# Does the source sleep while the valve is open?

**Student:** I have a formula for the lowest source temperature that saturates my porous silica with diethylzinc in one dose. Which assumption in it should I question first?

**Lecturer:** That no liquid evaporates during the dose. Let $N$ be the number of molecules the surface must take up, $V$ the headspace volume and $u$ the utilisation, meaning the number taken up divided by the number in the headspace when the valve opens. For an ideal vapour in equilibrium with its liquid at $T_s$,

$$p(T_s)=\frac{NkT_s}{uV}.$$

With constant molar enthalpy $H$ and standard entropy $S$ of vaporisation, $\ln(p/p^\circ)=S/R-H/(RT_s)$, so

$$T_s=\frac{H}{S-R\ln\!\big(NkT_s/(uVp^\circ)\big)}.$$

**Student:** $T_s$ stands on both sides. Is that a solution at all?

**Lecturer:** It is an implicit equation, to be solved numerically. The saturated number density is $n_s=p/(kT)$, and

$$\frac{d\ln n_s}{dT}=\frac{1}{T}\left(\frac{H}{RT}-1\right).$$

For $T<H/R$ this is positive, so $n_s$ rises with temperature. Any root in that range is therefore the lowest temperature that meets the demand. I call it $T_0$.

## Where the assumption enters

**Student:** The headspace is described as equilibrated. Doesn't equilibrium already include evaporation?

**Lecturer:** It fixes the content at the moment the valve opens, $n_sV$. What happens afterwards is a separate matter. The number balance over the dose reads

$$\text{delivered}=\text{initial content}-\text{final content}+\text{evaporated during the dose}.$$

The one-headspace formula sets the last term to zero. That is the assumption I want to drop.

**Student:** Then I need a model for the evaporation.

**Lecturer:** Take a headspace joined to the liquid by a narrow tube. The vapour at the liquid end stays at $n_s$, and the tube passes $K(n_s-n)$ molecules per unit time, where $n$ is the density in the headspace and $K$ is a volume per time. The open valve removes $Cn$ molecules per unit time, with no return flow. Liquid, tube and headspace share one constant temperature, the headspace is well mixed, and the tube has no volume of its own. Then

$$V\frac{dn}{dt}=-Cn+K(n_s-n),\qquad n(0)=n_s.$$

With $x=n/n_s$, $s=Ct/V$ and $\kappa=K/C$,

$$\frac{dx}{ds}=-x+\kappa(1-x),\qquad x(0)=1.$$

For a dose of duration $t_d$, the number delivered is $n_sV\,J$, where $J=\int_0^a x\,ds$ and $a=Ct_d/V$.

**Student:** And where is my $u$?

**Lecturer:** Set $\kappa=0$. Then $x=e^{-s}$ and $J_0=1-e^{-a}$. If a fraction $\eta$ of the delivered molecules is taken up by the surface, $u=\eta J_0$. I keep $\eta$, $a$ and $\kappa$ fixed when I compare temperatures.

## The first correction

**Student:** So expand in $\kappa$?

**Lecturer:** Yes. Write $x=e^{-s}+\kappa x_1$ and collect the terms of first order:

$$\frac{dx_1}{ds}=-x_1+1-e^{-s},\qquad x_1(0)=0.$$

The solution is $x_1=1-(1+s)e^{-s}$. Its integral is

$$g(a)=\int_0^a x_1\,ds=a-2+(a+2)e^{-a}.$$

To first order the delivered number therefore grows by the factor $1+\varepsilon$, with

$$\varepsilon=\kappa\,\frac{g(a)}{1-e^{-a}}.$$

**Student:** I would have guessed something simpler. The tube can pass at most $Kt_d n_s$ molecules, which is $\kappa a$ headspace contents. Why isn't that the gain?

**Lecturer:** Two things reduce it. The tube carries its full flow only when the headspace is empty, and the headspace starts full. To first order the evaporated amount, in units of the initial content, is

$$\kappa\int_0^a(1-e^{-s})\,ds=\kappa\,(a-1+e^{-a}).$$

Some of those molecules are still in the headspace when the valve closes, namely $\kappa x_1(a)=\kappa[1-(1+a)e^{-a}]$. The difference between the two amounts is $\kappa g(a)$, in agreement with the integral.

**Student:** What does that imply for a short pulse?

**Lecturer:** For small $a$, $g(a)\to a^3/6$ and $J_0\to a$, so $\varepsilon\to\kappa a^2/6$. The deficit that drives the refill has to build up first, and the refill then has to leave through the valve.

**Student:** Now turn it into a temperature.

**Lecturer:** The surface still needs $N$ molecules. The density at the new temperature, multiplied by $1+\varepsilon$, must equal the density at $T_0$. To first order $\ln n_s$ falls by $\varepsilon$. Dividing by the slope found earlier gives

$$\boxed{\;\delta T=-\,\frac{\varepsilon\,T_0}{H/(RT_0)-1}=-\,\frac{\varepsilon RT_0^2}{H-RT_0}\;}$$

**Student:** The sign bothers me. I drop a simplifying assumption and the source gets easier to run?

**Lecturer:** The assumption left out a supply of molecules. Since $x\le 1$, the term $\kappa(1-x)$ can never remove vapour, so $J\ge J_0$. In this model $T_0$ remains sufficient, but with $\kappa>0$ it is no longer the minimum.

## The size for the porous silica

**Student:** My sample is 50 mg of silica with 300 m² per gram. Give me a number.

**Lecturer:** The values marked as assumed below are model parameters, so the result belongs to a model precursor standing in for diethylzinc. These are the inputs.

| Quantity | Value | Status |
|---|---|---|
| Uptake per area | 2 nm⁻² | assumed |
| $H$ | 40 kJ/mol | assumed |
| $S$ | 100 J/(mol K) | assumed |
| $\eta$ | 0.6 | assumed |
| $C$ | 50 cm³/s | assumed |
| $K$ | 5 cm³/s | assumed |
| $V$ | 100 cm³ | given |
| $t_d$ | 6 s | given |
| $p^\circ$ | 10⁵ Pa | convention |

The surface needs $N=$ 3.00 × 10¹⁹ molecules. The valve and the dose time give $a=$ 3, hence $u=$ 0.570. The implicit equation then has the root $T_0=$ 303.7 K, where the vapour pressure is 2210 Pa.

**Student:** And the correction?

**Lecturer:** Here $\kappa=$ 0.100. In units of the initial headspace content, 0.205 evaporates during the dose and 0.0801 of it stays behind, so 0.125 is delivered in addition. Dividing by $J_0$ gives $\varepsilon=$ 0.131. The boxed formula yields $\delta T=$ −2.69 K, which puts the minimum at 301.0 K.

**Student:** That $\varepsilon$ isn't tiny. Why should I trust a first-order result?

**Lecturer:** Check it against the full solution of the same model. The rate equation is linear, and its solution is

$$x=\frac{\kappa+e^{-(1+\kappa)s}}{1+\kappa},\qquad
J=\frac{\kappa a}{1+\kappa}+\frac{1-e^{-(1+\kappa)a}}{(1+\kappa)^2}.$$

Replacing $u$ by $\eta J$ in the implicit equation gives a minimum of 301.3 K, a shift of −2.39 K. The first-order formula overstates the drop.

The first-order minimum $T_0+\delta T$ lies below the minimum from the full solution, and the gap widens as $K$ grows. Both are plotted against $K$ for the 6 s dose, with $C=$ 50 cm³/s, $V=$ 100 cm³ and the other inputs also kept as in the table. The two curves leave $T_0$ with the same slope at $K=0$, but the full solution then bends away from the straight first-order line.

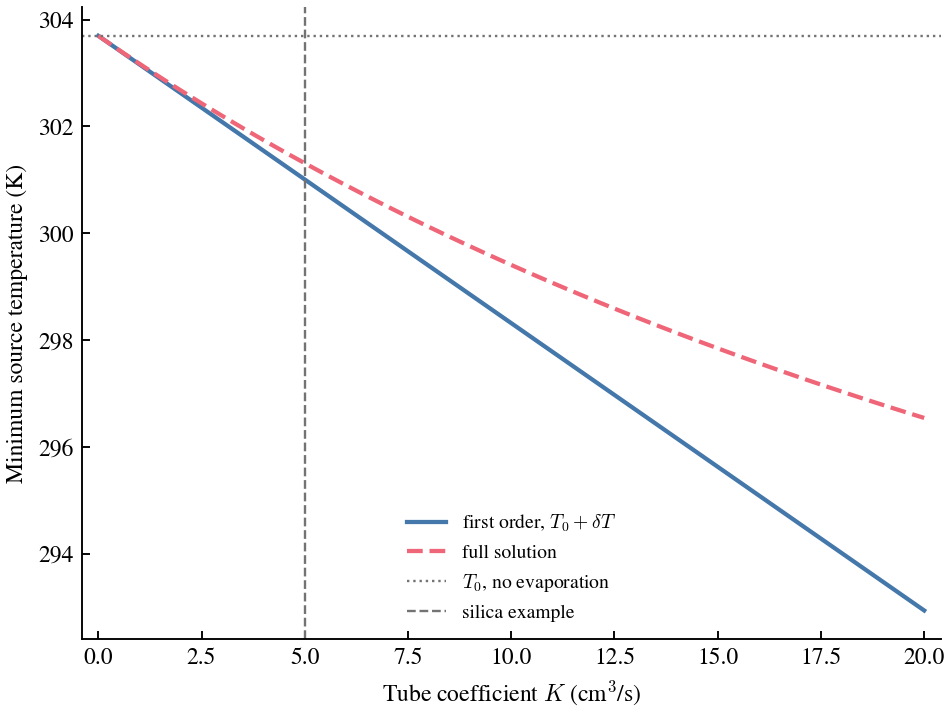

**Student:** Where does the overstatement come from?

**Lecturer:** From three places, all acting in the same direction here. The full ratio $J/J_0$ is 1.125, below $1+\varepsilon=$ 1.131. Next, the logarithm of $1+\varepsilon$ is smaller than $\varepsilon$. Finally, the temperature change per unit of $\ln n_s$ is $T/(H/(RT)-1)$, which shrinks as $T$ falls in the range $T<H/R$.

**Student:** Would I see the same correction with a shorter dose?

**Lecturer:** Keep everything else and open the valve for 2 s. The smaller utilisation raises the uncorrected minimum, while the refill has less time to act.

| Dose time | $T_0$ | $\varepsilon$ | $\delta T$, first order |
|---|---|---|---|
| 2 s | 312.3 K | 0.0164 | −0.355 K |
| 6 s | 303.7 K | 0.131 | −2.69 K |

The dose time differs by a factor of 3, and the shift by more than a factor of five.

## Two objections

**Student:** Couldn't I keep the old formula and call the gain a better utilisation?

**Lecturer:** Algebraically, yes: replace $u$ by $u'=\eta J$, which is $u(1+\varepsilon)$ to first order. But $u'$ then depends on the tube as well as on the valve, and it stops being a fraction of the initial content. The term $\kappa a/(1+\kappa)$ in $J$ grows without bound as the dose is lengthened, so $u'$ can exceed 1. A limit $u\le 1$ holds for a sealed headspace, where each molecule taken up must have been there at the start.

**Student:** Then here is my last one. If the tube is slow enough for $\kappa$ to be small, how can the headspace be equilibrated when the next dose begins?

**Lecturer:** That depends on the waiting time. With the valve closed, $V\,dn/dt=K(n_s-n)$, so the relative deficit $1-x$ decays as $e^{-Kt/V}$. At the end of the 6 s dose it is 0.876. After a wait of 120 s it has fallen to 0.00217.

**Student:** And what does that remaining deficit cost me?

**Lecturer:** Call it $d$. The rate equation is linear, so a start at $x=1-d$ lowers $x(s)$ by $d\,e^{-(1+\kappa)s}$. The full solution satisfies $x\ge e^{-(1+\kappa)s}$, so the next delivery falls by at most the fraction $d$. Here $d$ is less than a twentieth of $\varepsilon$.

**Student:** So the same tube decides both questions, on two different clocks.

**Lecturer:** Yes. The refill between doses is governed by $Kt/V$ with the waiting time, and it justifies the initial condition $n(0)=n_s$. The refill within a dose is governed by $\kappa$ and $a$, and it lowers the minimum source temperature by $\varepsilon RT_0^2/(H-RT_0)$ to first order.